Appendix. Time to the k-th breakdown in a Poisson oxide

A.1 Premises and notation

An oxide capacitor of area A is held at constant voltage and temperature from the time t = 0, at which it has no breakdown spot. N(t) is the number of spots at time t, and T_k is the time at which the k-th spot appears, with k = 1, 2, 3, … Probabilities refer to an ensemble of identically prepared capacitors, and ln is the natural logarithm. The results hold under four premises.

(P1) Spots are points, and a spot that has appeared persists.

(P2) The numbers of spots that appear in disjoint time intervals, or in disjoint parts of the area, are independent. In particular, an existing spot does not change the rate at which further spots appear.

(P3) In a short interval from t > 0 to t + dt, one spot appears with probability λ(t) dt + o(dt), and more than one with probability o(dt). Here o(dt) is a term that vanishes faster than dt.

(P4) The rate λ is the same for all capacitors of the ensemble and is spread uniformly over the area. Its time integral is the power law

x(t) = ∫₀ᵗ λ(t′) dt′ = (A/A₀)(t/η₀)^b.   (A1)

A₀ is a reference area. The time η₀ > 0 and the exponent b > 0 are assumed parameters of the model, constant at the given stress. Absorbing the area into the time scale gives

x = (t/η)^b,  η = η₀ (A₀/A)^(1/b).   (A2)

Since x rises strictly from 0 to ∞ with t, it can replace t as the independent variable.

A.2 Distribution of the number of spots

Let P_n be the probability that N(t) = n, and set P_(−1) = 0. By (P1) and (P3), up to terms o(dt), a capacitor has n spots at t + dt either because it had n at t and gained none, or because it had n − 1 and gained one. By (P2) the probability of each history is a product, so

P_n(t + dt) = P_n(t)(1 − λ dt) + P_(n−1)(t) λ dt + o(dt).

We subtract P_n(t), divide by dx = λ dt and let dt tend to zero:

dP_n/dx = P_(n−1) − P_n.   (A3)

The initial values are P_0 = 1 and P_n = 0 for n ≥ 1. The substitution P_n = e^(−x) Q_n removes the last term and leaves dQ_n/dx = Q_(n−1). Thus Q_0 = 1, and repeated integration from x = 0 gives Q_n = x^n/n!. The count therefore has the Poisson distribution

P_n = x^n e^(−x)/n!.   (A4)

The exponential series shows that these probabilities sum to 1. Because n P_n = x P_(n−1), the mean of N is x, which identifies the integral (A1) as the mean number of spots.

A.3 Distribution of the k-th breakdown time

Since spots persist, the events T_k ≤ t and N(t) ≥ k are the same. The cumulative distribution F_k of T_k is then 1 minus the probability of finding fewer than k spots:

F_k = 1 − e^(−x) S_k(x),  S_k(x) = Σ_(j=0…k−1) x^j/j!.   (A5)

For k = 1 this is the Weibull distribution F_1 = 1 − exp[−(t/η)^b].

To find the density we write F_k = 1 − (P_0 + … + P_(k−1)) and differentiate with (A3). The terms cancel in pairs, except for one:

dF_k/dx = Σ_(j=0…k−1) (P_j − P_(j−1)) = P_(k−1) = x^(k−1) e^(−x)/(k−1)!.   (A6)

Integration from F_k = 0 at x = 0 gives a second form of the distribution,

F_k = [1/(k−1)!] ∫₀ˣ u^(k−1) e^(−u) du.   (A7)

With dx/dt = bx/t, the probability density in time is

f_k(t) = (b/t) x^k e^(−x)/(k−1)!.   (A8)

The mean time follows by averaging t = η x^(1/b) with the density (A6) and using Euler's integral for the gamma function:

⟨T_k⟩ = [η/(k−1)!] ∫₀^∞ x^(k−1+1/b) e^(−x) dx = η Γ(k + 1/b)/(k−1)!.   (A9)

A.4 Low percentiles

The substitution u = xz in (A7) separates the leading power of x:

F_k = (x^k/k!) G_k(x),  G_k(x) = ∫₀¹ k z^(k−1) e^(−xz) dz.   (A10)

The weight k z^(k−1) has unit integral between 0 and 1, so G_k is an average of e^(−xz). For x > 0 this exponential is below 1 at all z > 0, which bounds G_k from above. The exponential is also strictly convex in z, and the mean of z under the weight is k/(k+1), so Jensen's inequality bounds G_k from below:

exp[−kx/(k+1)] < G_k(x) < 1.   (A11)

Both bounds tend to 1 as x → 0. Hence

F_k ≈ x^k/k! = (1/k!)(t/η)^(kb),   (A12)

where ≈ means that the ratio of the two sides tends to 1 as x → 0. By (A11), the right side exceeds F_k by a factor smaller than exp[kx/(k+1)].

Now fix a failure fraction q between 0 and 1. By (A5) and (A6), F_k rises strictly from 0 to 1, so the equation F_k = q has a single root x_k. The time by which the fraction q of the capacitors has at least k spots is

t_k = η x_k^(1/b).   (A13)

Solving the power law (A12) for the same fraction gives the estimate

τ_k = η (k! q)^(1/(kb)).   (A14)

To compare the two, we write (A10) at the root as k! q = x_k^k G_k(x_k). Raising this to the power 1/(kb) gives t_k/τ_k = G_k(x_k)^(−1/(kb)), and (A11) becomes

1 < t_k/τ_k < exp{x_k/[(k+1)b]}.   (A15)

The estimate τ_k is thus a lower bound on the percentile time. As q → 0 the root x_k tends to zero, and t_k/τ_k tends to 1.

If a capacitor is taken to fail at its k-th spot instead of its first, its lifetime at the fraction q is multiplied by t_k/t_1 = (x_k/x_1)^(1/b). This ratio contains neither η nor the area. For q → 0, (A14) gives

t_k/t_1 ≈ (k!)^(1/(kb)) q^(−(k−1)/(kb)).   (A16)

For k ≥ 2 the gain therefore grows without bound as the permitted failure fraction goes to zero.

A.5 The Weibull slope

We define the Weibull plot as the graph of W_k = ln H_k against ln t, where H_k = −ln(1 − F_k) is the cumulative hazard. From (A5) and (A6),

H_k = x − ln S_k(x),   (A17)

h_k = dH_k/dx = (dF_k/dx)/(1 − F_k) = x^(k−1)/[(k−1)! S_k(x)].   (A18)

Since d ln x/d ln t = b, the local slope of the plot is

β_k = dW_k/d ln t = b x h_k/H_k.   (A19)

For k = 1 we have S_1 = 1, h_1 = 1 and H_1 = x, so β_1 = b at all times.

For k ≥ 2 the sum begins as S_k = 1 + x + O(x²). Expanding (A18), and integrating from H_k = 0 at x = 0, gives

h_k = [x^(k−1)/(k−1)!] [1 − x + O(x²)],

H_k = (x^k/k!) [1 − kx/(k+1) + O(x²)].

In (A19) the prefactors combine to kb, and the quotient of the brackets is 1 − x + kx/(k+1) + O(x²). Therefore

β_k = kb [1 − x/(k+1) + O(x²)],  k ≥ 2.   (A20)

The Weibull slope of the k-th breakdown tends to kb at low percentiles. The logarithm of the expansion of H_k shows that the plot approaches the straight line

W = kb ln(t/η_k),  η_k = η (k!)^(1/(kb)).   (A21)

At the fraction q, the relative shortfall of the slope from kb is, to leading order, (k! q)^(1/k)/(k+1). It vanishes as the k-th root of q.

The slope can also be bounded at any x > 0. For k ≥ 2, (A18) gives

1/h_k = (k−1)! Σ_(j=0…k−1) x^(j−k+1)/j!.

The term j = k − 1 contributes 1, and the others are negative powers of x with positive coefficients. Hence h_k rises strictly with x and tends to 1. The quotient h_k/x^(k−1), by contrast, falls strictly, because S_k rises. For 0 < u < x these two facts give

(u/x)^(k−1) h_k(x) < h_k(u) < h_k(x).

Integration over u from 0 to x yields x h_k/k < H_k < x h_k. Inserted in (A19), this is

b < β_k < kb,  k ≥ 2.   (A22)

As x → ∞, the logarithm of the polynomial S_k grows more slowly than x, so H_k/x tends to 1 and β_k tends to b. The slope thus has different limits at the two ends of the plot. For k ≥ 2 the time T_k is consequently not Weibull distributed, and (A21) is its low-percentile asymptote.

A.6 Dependence on area

The area enters (A5) through x alone. Multiplying A by a factor a multiplies η by a^(−1/b), according to (A2), and leaves the roots x_k unchanged. Hence, for any k and q,

t_k(aA) = a^(−1/b) t_k(A).   (A23)

The Weibull plots for all k shift along the ln t axis by the same amount, −(ln a)/b. The area exponent is set by b even where the slope approaches kb. At a fixed time, with both x and ax tending to zero, (A12) shows that F_k is multiplied by a^k.

This power of a reflects the ways in which k spots can be shared among parts of the area. Divide a capacitor into m equal parts, which by (P2) and (P4) are independent and have the mean count x/m each. The probability that at least one part holds k or more spots is

1 − [1 − F_k(x/m)]^m ≈ m (x/m)^k/k! = m^(1−k) x^k/k!.   (A24)

Comparison with (A12) shows that, as x → 0, such capacitors make up the fraction m^(1−k) of those with at least k spots. In the remainder the count reaches k through spots in different parts.

A.7 Counting by light emission

One further premise connects the spots to an optical count.

(P5) Each spot is registered at the moment it appears with a fixed probability p, where 0 < p ≤ 1, independently of its time of appearance and of the other spots. Otherwise it is never registered. Registered spots are resolved individually.

Out of n spots, the number r that is registered then has a binomial distribution. Its average over (A4) is

Σ_(n≥r) P_n {n!/[r!(n−r)!]} p^r (1−p)^(n−r)
 = [(px)^r e^(−x)/r!] Σ_(n≥r) [(1−p)x]^(n−r)/(n−r)!
 = (px)^r e^(−px)/r!,   (A25)

where the last sum has been evaluated as e^((1−p)x). The registered count is again a Poisson variable, now with mean px. The results of Sections A.3 to A.6 therefore hold for the time to the k-th registered spot after the replacement

η → η p^(−1/b).   (A26)

Missed spots lengthen all percentile times by a common factor and leave the Weibull slope at a given failure fraction unchanged.

A.8 Numerical illustration

Consider a model SiO₂ capacitor of area A = 1 mm² whose spots are counted by their light emission, at first with p = 1. We assume b = 1.5 and η₀ = 10000 s for a reference area A₀ = 0.01 mm² at the applied stress. The results below belong to this model and are not properties of SiO₂.

Equation (A2) gives η = 464 s, the time at which the mean count is one. For the failure fraction q = 0.0001, the table lists the root x_k of F_k = q, the percentile time (A13), its estimate (A14), the local slope (A19) at that root, the limiting slope kb and the mean time (A9).

k | x_k | t_k (s) | τ_k (s) | β_k | kb | ⟨T_k⟩ (s)
1 | 1.00 × 10⁻⁴ | 1.000 | 1.000 | 1.50 | 1.50 | 419.0
2 | 0.0142 | 27.23 | 27.14 | 2.99 | 3.00 | 698.4
3 | 0.0862 | 90.56 | 89.27 | 4.40 | 4.50 | 931.1
4 | 0.232 | 175.1 | 169.8 | 5.72 | 6.00 | 1138
5 | 0.444 | 270.3 | 257.4 | 6.95 | 7.50 | 1328

Taking the second spot as the failure instead of the first multiplies the lifetime at this fraction by 27.2, against 27.1 from the limiting form (A16). The mean time grows by the smaller factor 1.67. For the fifth spot, t_5 exceeds τ_5 by 5.03 %, within the bound of 5.06 % set by (A15).

If the optical count registers spots with an assumed probability p = 0.8, all times in the table are multiplied by 1.16, according to (A26), and the slopes stay as listed. With either value of p, the Weibull slope of the fifth spot is 6.95 at the fraction q = 0.0001 and 3.75 at the median, both between the limits b = 1.5 and 5b = 7.5 of (A22).

The plot below shows W_k against time on a logarithmic axis for k = 1 to 5, with b = 1.5, η = 464 s and p = 1; horizontal lines mark the fraction q = 0.0001 and the median. Only the first breakdown gives a straight line, while the others start with a slope near kb and bend toward the slope b, falling below their asymptote (A21), which is drawn for k = 5. The curves lie much farther apart in ln t at the fraction q than at the median, so tolerating further spots lengthens the low percentile times by the larger factor.

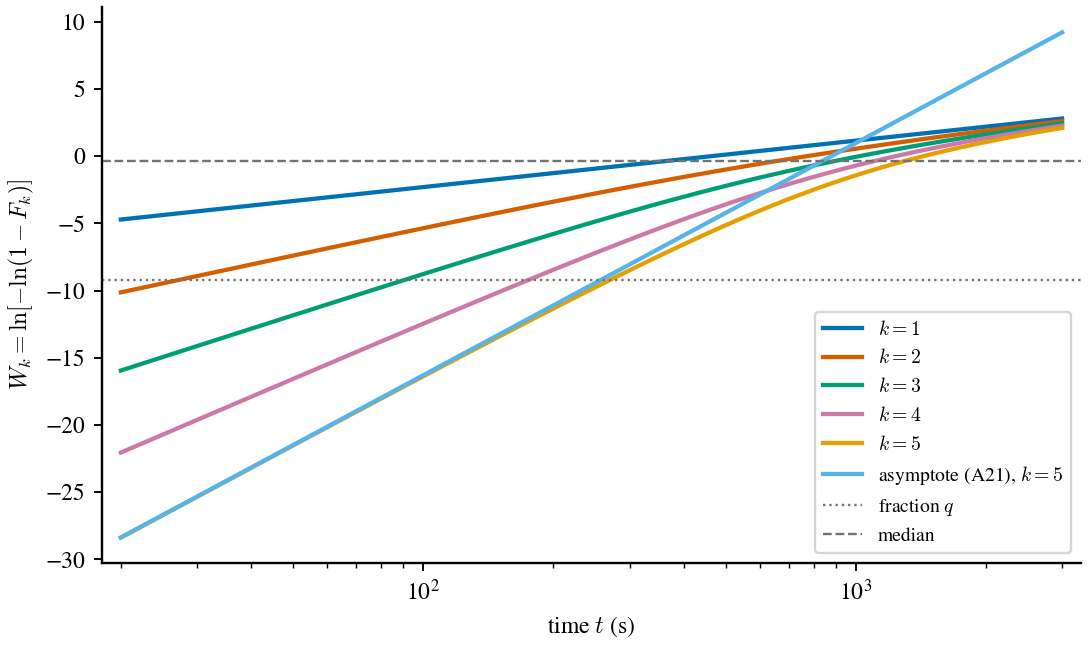

